# Body order and receptive field of equivariant message passing

## 1. Premises

Atom $i$ has position $\mathbf r_i$ and species $z_i$. Write $\mathbf r_{ij}=\mathbf r_j-\mathbf r_i$ and $r_{ij}=|\mathbf r_{ij}|$. No two atoms coincide, and a bounded region holds finitely many. Periodic images count as separate atoms.

**P1. Graph.** Atoms $i\ne j$ share an edge if $r_{ij}<r_c$. The neighbours of $i$ form the set $\mathcal N(i)$. The hop distance $d(i,k)$ is the least number of edges on a path from $i$ to $k$; it is infinite if there is no path.

**P2. Features.** After layer $t=0,\dots,T$, with $T\ge1$, atom $i$ carries a feature $h_i^{(t)}$ made of finitely many channels. A channel has rank $l$, parity $p=\pm1$ and $2l+1$ components. The initial feature $h_i^{(0)}$ consists of even scalars fixed by $z_i$. Channels are coupled by the Clebsch–Gordan product

$$(u\otimes v)_{lm}=\sum_{m_1,m_2}C^{lm}_{l_1m_1\,l_2m_2}\,u_{l_1m_1}v_{l_2m_2},$$

which has parity $p_1p_2$. Spherical harmonics $Y_{lm}$ are normalised to one on the sphere, have Condon–Shortley phases and have parity $(-1)^l$. Channel indices are suppressed below.

**P3. Neighbour sums.**

$$A_i^{(t)}=\sum_{j\in\mathcal N(i)}R^{(t)}(r_{ij})\,Y_l(\hat{\mathbf r}_{ij})\otimes W^{(t)}h_j^{(t-1)}.\tag{1}$$

Each radial function $R^{(t)}$ is twice continuously differentiable and zero for $r\ge r_c$. It may depend on $z_i$ and $z_j$, but on no third atom.

**P4. Messages.** A message is a combination of products of up to $\nu\ge1$ neighbour sums, taken over channels and coupling paths:

$$m_i^{(t)}=\sum_{q=1}^{\nu}X_q^{(t)}\,\underbrace{A_i^{(t)}\otimes\dots\otimes A_i^{(t)}}_{q\ \text{factors}}.\tag{2}$$

**P5. Linear update and readout.**

$$h_i^{(t)}=U^{(t)}m_i^{(t)}+V^{(t)}h_i^{(t-1)},\qquad E_i=\operatorname{Re}\sum_{t=0}^{T}c^{(t)}\cdot h_i^{(t)},\qquad E=\sum_iE_i.\tag{3}$$

The weights $W,X,U,V,c$ are real and independent of positions. They may depend on the species of the atom whose quantity they multiply. The first four mix channels of equal $(l,p)$ and act alike on all components $m$. The readout $c$ acts on even scalars.

## 2. Equivariance

Positions enter (1) as differences, so translations change nothing. The sum over $j$ is unchanged by relabelling.

Let $Q$ be a rotation or reflection, and let $D(Q)$ be its matrix on a channel, with $Y_l(Q\hat{\mathbf r})=D(Q)Y_l(\hat{\mathbf r})$. The Clebsch–Gordan coefficients obey the intertwining relation

$$(Du)\otimes(Dv)=D\,(u\otimes v).$$

The initial features are invariant. Suppose $h^{(t-1)}\to Dh^{(t-1)}$. Distances are invariant and the weights commute with $D$. The relation then gives $A^{(t)}\to DA^{(t)}$ in (1), and by repeated use $m^{(t)}\to Dm^{(t)}$ in (2). By (3), $h^{(t)}\to Dh^{(t)}$. By induction all features are equivariant, and $E_i$ is invariant.

The coupling coefficients are constants, so they bring no further atom into a term. For example, take $A_l=\sum_jR(r_{ij})Y_l(\hat{\mathbf r}_{ij})$. With $C^{00}_{lm\,l,-m}=(-1)^{l-m}/\sqrt{2l+1}$ and the addition theorem,

$$(A_l\otimes A_l)_{00}=(-1)^l\frac{\sqrt{2l+1}}{4\pi}\sum_{j,k\in\mathcal N(i)}R(r_{ij})R(r_{ik})\,P_l(\hat{\mathbf r}_{ij}\cdot\hat{\mathbf r}_{ik}),$$

where $P_l$ is the Legendre polynomial. Terms with $j=k$ involve two atoms; terms with $j\ne k$ involve three.

## 3. Expansion in trees

Call a rooted tree *admissible at level $t$* if its depth is at most $t$ and each vertex has at most $\nu$ children. A *placement* $\varphi$ maps its vertices to atoms, the root to $i$ and each tree edge to a graph edge. Different vertices may land on the same atom.

**Lemma 1.** Each component of $h_i^{(t)}$ has the form

$$h_i^{(t)}=\sum_{\tau}\sum_{\varphi}K_\tau(\varphi),\tag{4}$$

where $\tau$ runs over trees admissible at level $t$, and $K_\tau(\varphi)$ is a function of the positions and species of the placed atoms alone.

*Proof.* At $t=0$ the tree is a single vertex and $K$ is a function of $z_i$. Assume (4) at level $t-1$.

1. Insert it for $h_j^{(t-1)}$ in (1). Each tree rooted at $j$ gains a new root at $i$, joined to $j$ by one edge with the factor $RY_{lm}$. The sum over $j$ joins the sum over placements. So $A_i^{(t)}$ is a sum over trees of depth at most $t$ whose root has one child.
2. Multiply out $q$ such sums in (2). The $q$ roots all lie at $i$ and merge, while the other vertices are summed independently. The merged root has $q\le\nu$ children.
3. The update (3) adds these terms to those of $h_i^{(t-1)}$, whose trees are admissible at level $t$ too. It multiplies no two terms together, so no larger tree arises. ∎

The readout is linear, so $E_i$ has the form (4) at level $T$.

## 4. Body order

### Definition

Let $E_i(S)$ be the site energy when all atoms except $i$ and a set $S$ are deleted. Define the cluster term

$$\Delta E_i(S)=\sum_{S'\subseteq S}(-1)^{|S|-|S'|}E_i(S').\tag{5}$$

Möbius inversion on subsets gives the many-body expansion $E_i(S)=\sum_{S'\subseteq S}\Delta E_i(S')$. The *body order* is the least $B$ such that $\Delta E_i(S)=0$ in every configuration whenever $|S|\ge B$. The central atom is counted: a pair potential has $B=2$.

### Upper bound

Take one term of (4), and let its placement occupy the atom $i$ and a set $S_0$ of other atoms. It appears in $E_i(S')$, with the same value, if $S_0\subseteq S'$, and is absent otherwise. Its coefficient in (5) is zero unless $S_0\subseteq S$. In that case put $s=|S|-|S_0|$. The coefficient is

$$\sum_{k=0}^{s}\binom sk(-1)^{s-k}=\begin{cases}1,&s=0,\\0,&s>0.\end{cases}$$

Hence **$\Delta E_i(S)$ is the sum of the terms whose placements occupy the set $\{i\}\cup S$**, no more and no fewer atoms.

A placement occupies at most as many atoms as the tree has vertices. Let $B_t$ be the largest vertex count at level $t$. The largest tree is a root with $\nu$ children, each the root of a largest tree at level $t-1$:

$$B_t=1+\nu B_{t-1},\qquad B_0=1.\tag{6}$$

Iterating,

$$\boxed{B_T=1+\nu+\dots+\nu^T=\frac{\nu^{T+1}-1}{\nu-1}}\tag{7}$$

for $\nu\ge2$, and $B_T=T+1$ for $\nu=1$. The body order of $E_i$ is at most $B_T$. Each term of $E$ is a term of some $E_i$, so $E$ too contains no cluster of more than $B_T$ atoms.

### The bound is attained

Take one scalar channel, absorb constants into the weights, and set

$$h_i^{(0)}=1,\qquad h_i^{(t)}=\Big(\sum_{j\ne i}f(r_{ij})\,h_j^{(t-1)}\Big)^{\nu},\qquad E_i=h_i^{(T)}.\tag{8}$$

Choose a smooth $f$ with $f=1$ for $r\le r_c/2$, $f'<0$ for $r_c/2<r<r_c$, and $f=0$ for $r\ge r_c$. This model satisfies P1–P5. Its expansion contains one tree, the full $\nu$-ary tree of depth $T$. Here $K$ is the product of $f$ over the tree edges, so every placement contributes a positive amount and nothing cancels.

Suppose every atom has at least $B_T-1$ neighbours. Place the vertices one at a time from the root outward. At each step at most $B_T-2$ atoms other than the parent are occupied, so the parent has a free neighbour. A placement on $B_T$ distinct atoms therefore exists, and its cluster term is positive. Model (8) has body order $B_T$.

For an explicit value, let $i$ and $s$ other atoms lie within $r_c/2$ of one another. Then $h^{(t)}=(s\,h^{(t-1)})^\nu$, and (6) gives $E_i=s^{B_T-1}$. Equation (5) becomes the forward difference of order $|S|$ of this power at $s=0$. It equals $(B_T-1)!$ for $|S|=B_T-1$ and vanishes for larger $|S|$.

### Role of linearity

Replace the readout by an exponential of one neighbour sum, $E_i=\exp\sum_jf(r_{ij})$. Then (5) factorises:

$$\Delta E_i(S)=\prod_{j\in S}\big(e^{f(r_{ij})}-1\big).$$

This is nonzero for any number of neighbours, so that model has no finite body order. Premise P5 cannot be dropped from (7).

## 5. Receptive field

**Claim.** $h_i^{(t)}$ is determined by the atoms with $d(i,k)\le t$.

At $t=0$ this is P2. By (1)–(3), $h_i^{(t)}$ is built from the edges at $i$ and from $h_j^{(t-1)}$ with $d(i,j)\le1$. By the induction hypothesis these involve atoms $k$ with $d(j,k)\le t-1$. The triangle inequality gives $d(i,k)\le t$. This argument does not use the linearity of (3).

The radial functions and their first two derivatives vanish at $r_c$, so a pair at the cutoff contributes nothing to first or second derivatives either. Thus

$$\boxed{\frac{\partial E_i}{\partial\mathbf r_k}=0\quad\text{if }d(i,k)>T.}\tag{9}$$

Each edge is shorter than $r_c$. Adding the edge vectors along a path gives, for $n\ge1$,

$$d(i,k)\le n\ \Longrightarrow\ r_{ik}<n\,r_c.\tag{10}$$

So $E_i$ depends on no atom at distance $Tr_c$ or more. The converse of (10) is false: two isolated atoms with $r_c<r_{ik}<Tr_c$ have $d=\infty$ and do not interact. An atom beyond $r_c$ acts on $E_i$ through a connected path of at most $T$ edges, or not at all.

The radius $Tr_c$ cannot be lowered. Put atoms $0,\dots,T$ on a line with spacing $b$, where $r_c/2<b<r_c$, so that the edges join consecutive atoms. Write $f_k=f(r_{k-1,k})$. In model (8), $E_0$ is a polynomial in the $f_k$ with positive coefficients. It contains $f_T$, because a branch of the tree can be laid along the whole chain. Moving atom $T$ along the line changes $f_T$ and no other factor, so it changes $E_0$. Its distance $Tb$ from atom $0$ approaches $Tr_c$ as $b\to r_c$.

## 6. Range of the forces

By (9),

$$\mathbf F_k=-\sum_{i:\,d(i,k)\le T}\frac{\partial E_i}{\partial\mathbf r_k}.\tag{11}$$

A term of (4) depends on the placed atoms alone, so it can contribute to $\mathbf F_k$ only if it occupies $k$. Any other atom of that term is joined to $k$ by the image of a path in the tree. For $\nu\ge2$ the longest path runs from a leaf through the root to another leaf and has $2T$ edges. For $\nu=1$ the tree is itself a path with at most $T$ edges. Hence

$$\frac{\partial^2E}{\partial\mathbf r_k\,\partial\mathbf r_{k'}}=0\quad\text{if }d(k,k')>\begin{cases}2T,&\nu\ge2,\\T,&\nu=1.\end{cases}\tag{12}$$

For $\nu\ge2$ the value $2T$ is attained. Extend the chain to atoms $0,\dots,2T$, with coordinates $\xi_k$ along the line. The tree rooted at the middle atom can send one branch to each end, so $E$ contains the product $f_1f_{2T}$ with a positive coefficient. Therefore

$$\frac{\partial^2E}{\partial\xi_0\,\partial\xi_{2T}}=-f'(b)^2\,\frac{\partial^2E}{\partial f_1\,\partial f_{2T}}\ne0.$$

## 7. Domain decomposition

Divide space into cubes of side $L$. A domain *owns* the set $\Omega$ of atoms in its cube and holds copies, called *ghosts*, of outside atoms. Define

$$G_n=\{k\notin\Omega:\ d(k,i)\le n\text{ for some }i\in\Omega\},\qquad g_n=|G_n|,\qquad g_0=0.$$

**Lemma 2.** From the positions and species on $\Omega\cup G_n$, the domain can compute $h^{(t)}$ on $\Omega\cup G_{n-t}$ for $t\le n$.

*Proof.* The case $t=0$ is P2. An atom of $\Omega\cup G_{n-t}$ has all its neighbours in $\Omega\cup G_{n-t+1}$, where $h^{(t-1)}$ is known by induction. ∎

Call one round of communication between owners and ghost copies an *exchange*, and one evaluation of (1)–(3) for one atom and one layer an *update*. For $\nu\ge2$, each of the following three schemes yields the forces (11).

**Scheme A: features exchanged, $n=1$.** The domain updates its own atoms and receives the ghost features after each of the layers $1,\dots,T-1$. In the chain rule for the gradient, the derivatives with respect to these ghost features go back to the owners, layer by layer. With one exchange for positions and one for forces, there are $2(T-1)+2=2T$ exchanges. The domain makes $T|\Omega|$ updates.

**Scheme B: forces returned, $n=T$.** By Lemma 2 the domain computes $E_\Omega=\sum_{i\in\Omega}E_i$ from one exchange of positions. By (9) the gradient of $E_\Omega$ is confined to $\Omega\cup G_T$. Since $E$ is the sum of the $E_\Omega$, a second exchange that adds the ghost contributions to their owners completes (11). The domain makes $\sum_{t=1}^T(|\Omega|+g_{T-t})$ updates.

**Scheme C: nothing returned, $n=2T$.** The domain evaluates all of (11) for its own atoms. This needs $E_i$ on $\Omega\cup G_T$, which Lemma 2 supplies from $G_{2T}$. There is one exchange, and there are $\sum_{t=1}^T(|\Omega|+g_{2T-t})$ updates.

### Halo thickness and mean counts

By (10), $G_n$ lies within a distance

$$w=n\,r_c\tag{13}$$

of the cube. The chains of Sections 5 and 6, set normal to a face with atom $0$ just inside it, show that no thinner halo serves for all configurations. The body order does not enter (13).

Take a periodic structure of number density $\rho$ that extends beyond the halo. Averaged over rigid shifts of the structure, a region holds $\rho$ times its volume in atoms. Selecting ghosts from the enlarged cube of side $L+2w$ gives

$$\bar g_{\rm box}=\rho\,\big[(L+2w)^3-L^3\big].\tag{14}$$

Selecting those within distance $w$ of the cube gives 6 slabs, 12 quarter cylinders and 8 octants of a sphere:

$$\bar g_{\rm round}=\rho\,\Big[6L^2w+3\pi Lw^2+\tfrac43\pi w^3\Big].\tag{15}$$

## 8. Counting hops on the bcc lattice

Let the lattice parameter be $a$, so that $\rho=2/a^3$. In units of $a/2$ the sites are integer triples $\mathbf x$ with all entries even or all odd. The first three shells are of type $(1,1,1)$, $(2,0,0)$ and $(2,2,0)$, with 8, 6 and 12 sites. The fourth is of type $(3,1,1)$. Assume

$$\sqrt2\,a<r_c<\tfrac12\sqrt{11}\,a,\tag{16}$$

so that the edges are the vectors of the first three shells.

**Lemma 3.** Two sites separated by $\mathbf x$ have $d\le n$ if and only if

$$\max_\alpha|x_\alpha|\le2n\quad\text{and}\quad\sum_\alpha|x_\alpha|\le4n.\tag{17}$$

*Proof.* Each edge vector obeys (17) with $n=1$, so a sum of at most $n$ of them obeys (17).

Conversely, let $\mathbf x\ne0$ obey (17). By cubic symmetry take $x_1\ge x_2\ge x_3\ge0$.

- If $\mathbf x$ is odd, the two bounds sharpen to $2n-1$ and $4n-1$. Subtract $(1,1,1)$.
- If $\mathbf x$ is even and $x_2>0$, subtract $(2,2,0)$. The untouched entry obeys $x_3\le4n/3<2n$, hence $x_3\le2n-2$.
- If $\mathbf x$ is even and $x_2=0$, subtract $(2,0,0)$.

In each case the remainder obeys (17) with $n-1$. Induction reaches the origin in at most $n$ hops. ∎

**Corner counts.** Consider triples with $1\le k_\alpha\le n$, and put $j_\alpha=n-k_\alpha\ge0$. The condition $\sum k_\alpha\ge2n+1$ becomes $\sum j_\alpha\le n-1$, which has $\binom{n+2}3$ solutions. Of these, $\binom{n+1}2$ have $\sum k_\alpha=2n+1$, and the other $\binom{n+1}3$ have $\sum k_\alpha\ge2n+2$.

### Sites within $n$ hops of one site

For even sites write $|x_\alpha|=2k_\alpha$. The first bound in (17) leaves $(2n+1)^3$ sites. The second removes those with $\sum k_\alpha\ge2n+1$, which number $\binom{n+2}3$ in each octant.

For odd sites write $|x_\alpha|=2k_\alpha-1$. The first bound leaves $(2n)^3$ sites. The second removes those with $\sum k_\alpha\ge2n+2$, which number $\binom{n+1}3$ in each octant.

The total, centre included, is

$$N_n=(2n+1)^3+(2n)^3-\tfrac43\,n(n+1)(2n+1).\tag{18}$$

### Ghosts of a cube

Take $L=Ma$ with integer $M$, the faces normal to the cubic axes and no site on a face. Then $|\Omega|=2M^3$. After reflections and a lattice translation, the owned coordinates run from $0$ to $2M-1$ on each axis. Inversion through the centre of this block exchanges the even and odd sublattices, so it suffices to count even ghosts and double.

For an even site, let $2k_\alpha$ be the distance along axis $\alpha$ to the nearest owned even coordinate. The value $k_\alpha=0$ occurs $M$ times. Each $k_\alpha\ge1$ occurs once below the block and once above it. The distance to the nearest owned odd coordinate is $2k_\alpha-1$ above the block and $2k_\alpha+1$ otherwise.

1. *Reached from an owned even site.* By (17), $k_\alpha\le n$ and $\sum k_\alpha\le2n$. This gives $(M+2n)^3-8\binom{n+2}3$ sites, of which $M^3$ are owned.
2. *Reached from an owned odd site.* Again $k_\alpha\le n$ is required. If the site lies above the block on $s$ axes, the second bound reads $2\sum k_\alpha+3-2s\le4n$. For $s\le2$ this implies $\sum k_\alpha\le2n$, which adds nothing. For $s=3$ it also admits $\sum k_\alpha=2n+1$, which adds $\binom{n+1}2$ sites.

Doubling the sum and collecting the binomial coefficients,

$$\boxed{g_n=2\big[(M+2n)^3-M^3\big]-\tfrac13\,n(n+1)(8n+13).}\tag{19}$$

These ghosts reach $2n$ units, a distance $na$, beyond the outermost owned lattice plane. For $M\to\infty$ at fixed $n$, the leading term is $g_n\simeq12nM^2=6\rho L^2na$. Comparison with (15) gives $g_n/\bar g_{\rm round}\to a/r_c$.

If each atom is displaced by less than $\delta$, each distance changes by less than $2\delta$. At fixed ownership, the graph and the counts (18) and (19) therefore stay the same for

$$\delta=\tfrac12\min\big(r_c-\sqrt2\,a,\ \tfrac12\sqrt{11}\,a-r_c\big).\tag{20}$$

## 9. Numerical illustration: a model of bcc Fe

Represent bcc Fe by a perfect lattice with an assumed lattice parameter $a$ = 2.9 Å, and take an assumed cutoff $r_c$ = 4.5 Å. The lengths and counts below belong to this model. The network has $\nu$ = 3 and $T$ = 2. A domain has $M$ = 10 cells on a side, so $L$ = 29 Å and it owns 2000 atoms.

**Graph.** The third and fourth shells lie at 4.10 Å and 4.81 Å, so (16) holds. Each atom has $N_1-1$ = 26 neighbours. By (20) the graph survives displacements below 0.15 Å.

**Body order.** From (6), $B_1$ = 4 and $B_2$ = 13. The neighbour count exceeds $B_2-1$, so model (8) has nonzero 13-body terms on this lattice.

**Receptive field.** The sphere of radius $Tr_c$ = 9.0 Å around an atom holds 258 other sites, by direct enumeration. Of these, $N_2-1$ = 148 lie within two hops and can enter $E_i$. The site $(4,4,0)$, at 8.20 Å, is among them. The nearer site $(3,3,3)$, at 7.53 Å, violates (17) for $n=2$ and does not enter.

**Halos.** Equations (13), (14), (15) and (19), with the exchange and update counts of Section 7, give:

| Quantity | Scheme A | Scheme B | Scheme C |
|---|---|---|---|
| Hops $n$ | 1 | 2 | 4 |
| Halo thickness $nr_c$ (Å) | 4.5 | 9.0 | 18.0 |
| Depth $na$ reached by the graph (Å) | 2.9 | 5.8 | 11.6 |
| Mean ghosts, enlarged cube | 2500 | 6514 | 20520 |
| Mean ghosts, rounded halo | 2347 | 5790 | 16713 |
| Connected ghosts $g_n$ | 1442 | 3430 | 9364 |
| $g_n$ per owned atom | 0.72 | 1.72 | 4.68 |
| Exchanges per force evaluation | 4 | 2 | 1 |
| Updates per owned atom and layer | 1 | 1.36 | 3.37 |

With one exchange of positions and one return of forces (scheme B), a halo of 9.0 Å suffices for any configuration. On the model lattice the rounded halo holds 5790 ghosts on average. Of these, 3430, or 59 %, lie within two hops of an owned atom; by (9), the others contribute nothing to the energy of the domain or to its gradient.

The number of ghosts per owned atom in scheme B is plotted against the domain size $M$ for $n=T$ = 2, $a$ = 2.9 Å and $r_c$ = 4.5 Å, with (19) drawn as a continuous curve through its values at integer $M$. In small domains the ghosts far outnumber the owned atoms, while in large ones all three counts fall as $1/M$. The enlarged cube and the rounded halo then merge, but the connected ghosts stay below both, their share tending to $a/r_c$ = 0.64.

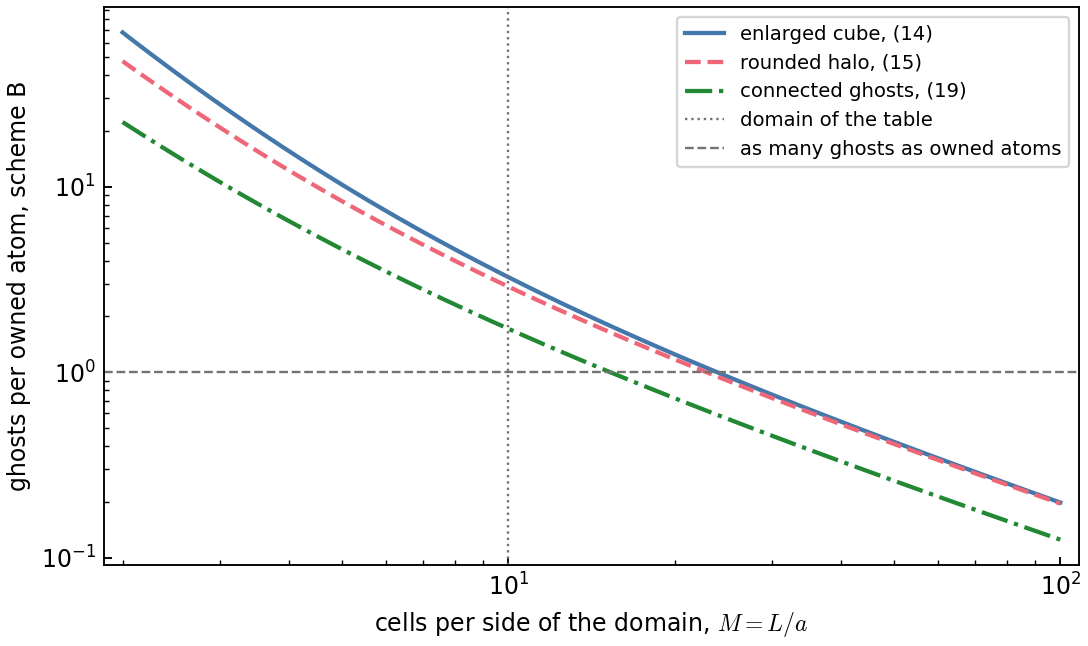

